# Overlay failure of stacked hole joints: response at the wafer edge

**Question.** A three-dimensional memory array is built from stacked decks, and each hole must meet the hole below it. At the wafer edge, distortion has raised the overlay deviation to $s$ = 6 nm per axis. The model stack has an assumed radial margin $m$ = 20 nm and an assumed number of decks $k$ = 4. Starting from this baseline, one condition is changed at a time:

1. $s$ falls to 5 nm.
2. $s$ rises to 7 nm.
3. $m$ grows to 22 nm.
4. $k$ rises to 8.
5. All lateral lengths, $m$ and $s$ together, are scaled by one common factor.

In which direction does the probability of a misaligned stack move, and by what factor?

## Premises and result

- At each joint, $(X,Y)$ is the displacement of the upper hole centre from the lower one.
- $X$ and $Y$ are independent Gaussians with zero mean and the same deviation $s$. Distortion enters through $s$ alone.
- A joint fails when $r=\sqrt{X^2+Y^2}>m$.
- The displacements at different joints are independent and share the same $s$ and $m$.
- A stack is aligned when all its joints are. With $k$ decks there are $n=k-1$ joints.

In polar coordinates the angular integral of the Gaussian density gives $2\pi$, so one joint fails with probability

$$p=\int_m^\infty \frac{r}{s^2}\,e^{-r^2/(2s^2)}\,dr=e^{-m^2/(2s^2)} .$$

Independence gives the probabilities of alignment $A$ and of failure $F$ for the stack:

$$A=(1-p)^{k-1},\qquad F=1-(1-p)^{k-1}.$$

Baseline: $p$ = 0.00387 and $F$ = 0.0116.

## Reasoning first

Primes mark values after a change.

**Response of one joint.** Take $\ln p=-m^2/(2s^2)$ as a function of $\ln s$ or of $\ln m$:

$$\frac{\partial \ln p}{\partial \ln s}=\frac{m^2}{s^2},\qquad \frac{\partial \ln p}{\partial \ln m}=-\frac{m^2}{s^2}.$$

Both second derivatives equal $-2m^2/s^2<0$. Each curve therefore lies below its tangent. With $a=m^2/s^2$ taken at the baseline,

$$\frac{p'}{p}<\left(\frac{s'}{s}\right)^{a}\ (m\ \text{fixed}),\qquad \frac{p'}{p}<\left(\frac{m}{m'}\right)^{a}\ (s\ \text{fixed}).$$

Here $a$ = 11.1: this is the power with which a small relative change of $s$ or $m$ acts on $p$.

**From joint to stack.** The geometric sum gives

$$F=p\,S(p),\qquad S(p)=\sum_{j=0}^{n-1}(1-p)^j,\qquad n(1-p)^{n-1}\le S(p)\le n .$$

$F$ rises with $p$, while $S$ falls with $p$ for $n\ge2$. Hence $F$ moves in the same direction as $p$, by a factor closer to 1. When $p$ falls, the bounds on $S$ give

$$\frac{F}{F'}\ge(1-p)^{n-1}\,\frac{p}{p'} .$$

At the baseline the prefactor $(1-p)^{n-1}$ is 0.992.

**Predictions.**

1. *Smaller deviation:* $F$ falls. The reduction factor exceeds $(1-p)^{n-1}(s/s')^a$ = 7.52.
2. *Larger deviation:* $F$ rises. The increase factor stays below $(s'/s)^a$ = 5.54. Equal steps of $s$ thus act unequally: the step down has the larger factor.
3. *Larger margin:* $F$ falls. The reduction factor exceeds $(1-p)^{n-1}(m'/m)^a$ = 2.86.
4. *More decks:* $p$ is unchanged and $F$ rises. The number of joints goes from 3 to 7. Since $F/n$ is $p$ times the mean of the decreasing terms $(1-p)^j$, it falls as $n$ grows. The increase factor is therefore below $n'/n=7/3$. Doubling the decks more than doubles the joints.
5. *Common scaling:* $F$ does not change, because $m$ and $s$ enter through $m/s$ alone.

## Calculation

For change 1 the exponent $m^2/(2s^2)$ goes from 5.56 to 8. Its increase of 2.44 divides $p$ by 11.5. Inserting $p'$ in the stack formula gives $F'$ = 0.00101, so $F$ is divided by 11.5. The other rows follow in the same way.

| Case | $s$ (nm) | $m$ (nm) | $k$ | $p$ | $F$ | $F'/F$ |
|---|---|---|---|---|---|---|
| baseline | 6 | 20 | 4 | 0.00387 | 0.0116 | 1 |
| 1 | 5 | 20 | 4 | 3.35 × 10⁻⁴ | 0.00101 | 0.0871 |
| 2 | 7 | 20 | 4 | 0.0169 | 0.0498 | 4.31 |
| 3 | 6 | 22 | 4 | 0.00120 | 0.00361 | 0.312 |
| 4 | 6 | 20 | 8 | 0.00387 | 0.0267 | 2.32 |

Case 5 repeats the baseline values of $p$ and $F$ for every positive scale factor.

**Check against the predictions.**

- Case 1: reduction by 11.5, above the bound 7.52.
- Case 2: increase by 4.31, below the bound 5.54.
- Case 3: reduction by 3.20, above the bound 2.86.
- Case 4: increase by 2.32, below 7/3.

In this model, raising $s$ from 6 to 7 nm does more harm than going from 4 to 8 decks.

The failure probability $F$ of the stack is plotted on a logarithmic scale against the deviation $s$, for the baseline stack with $m$ = 20 nm and $k$ = 4, and for stacks with only $k$ raised to 8 or only $m$ raised to 22 nm. All three curves rise with $s$ and are steepest at small $s$, so a step down from the baseline changes $F$ by a larger factor than an equal step up. Added decks shift the curve upwards, and a larger margin shifts it downwards.

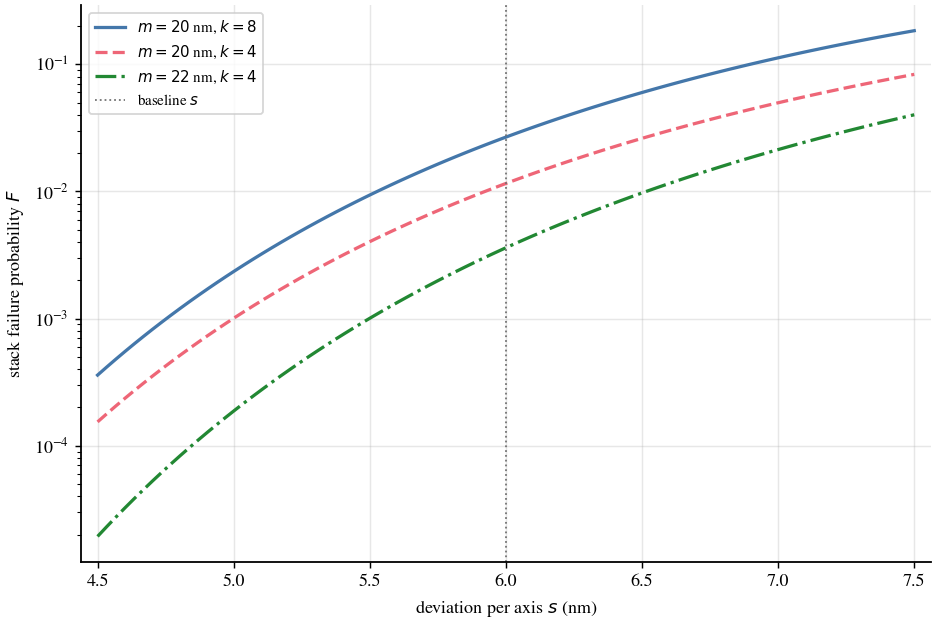

## Margin that pays for the added decks

Keep $s$ = 6 nm and go to 8 decks. Which margin $m_*$ restores the baseline $F$?

**Reasoning.** More joints require a smaller failure probability $p_*$ per joint, hence a larger margin. Equal alignment probabilities require

$$(1-p_*)^7=(1-p)^3\quad\Rightarrow\quad p_*=1-(1-p)^{3/7}.$$

Bernoulli's inequality, $(1-p)^{3/7}<1-\tfrac37p$ for $0<p<1$, gives $p_*>\tfrac37p$. Since $m_*=s\sqrt{-2\ln p_*}$,

$$m_*<\sqrt{m^2+2s^2\ln\tfrac73}.$$

The number of joints enters this bound through a logarithm. The bound is 21.471 nm.

**Calculation.** The condition on $p_*$ gives $p_*$ = 0.00166 and $m_*$ = 21.469 nm. An extra radial margin of 1.47 nm offsets the added decks.

## Summary of the response

| Change, others fixed | Direction of $F$ | What sets the size |
|---|---|---|
| $s$ up | up | exponent $m^2/(2s^2)$ falls |
| $m$ up | down | exponent $m^2/(2s^2)$ rises |
| $k$ up | up | factor below $(k'-1)/(k-1)$ |
| $m$ and $s$ scaled together | none | $m/s$ is unchanged |

These responses hold for zero-mean, isotropic Gaussian displacements that are independent from joint to joint.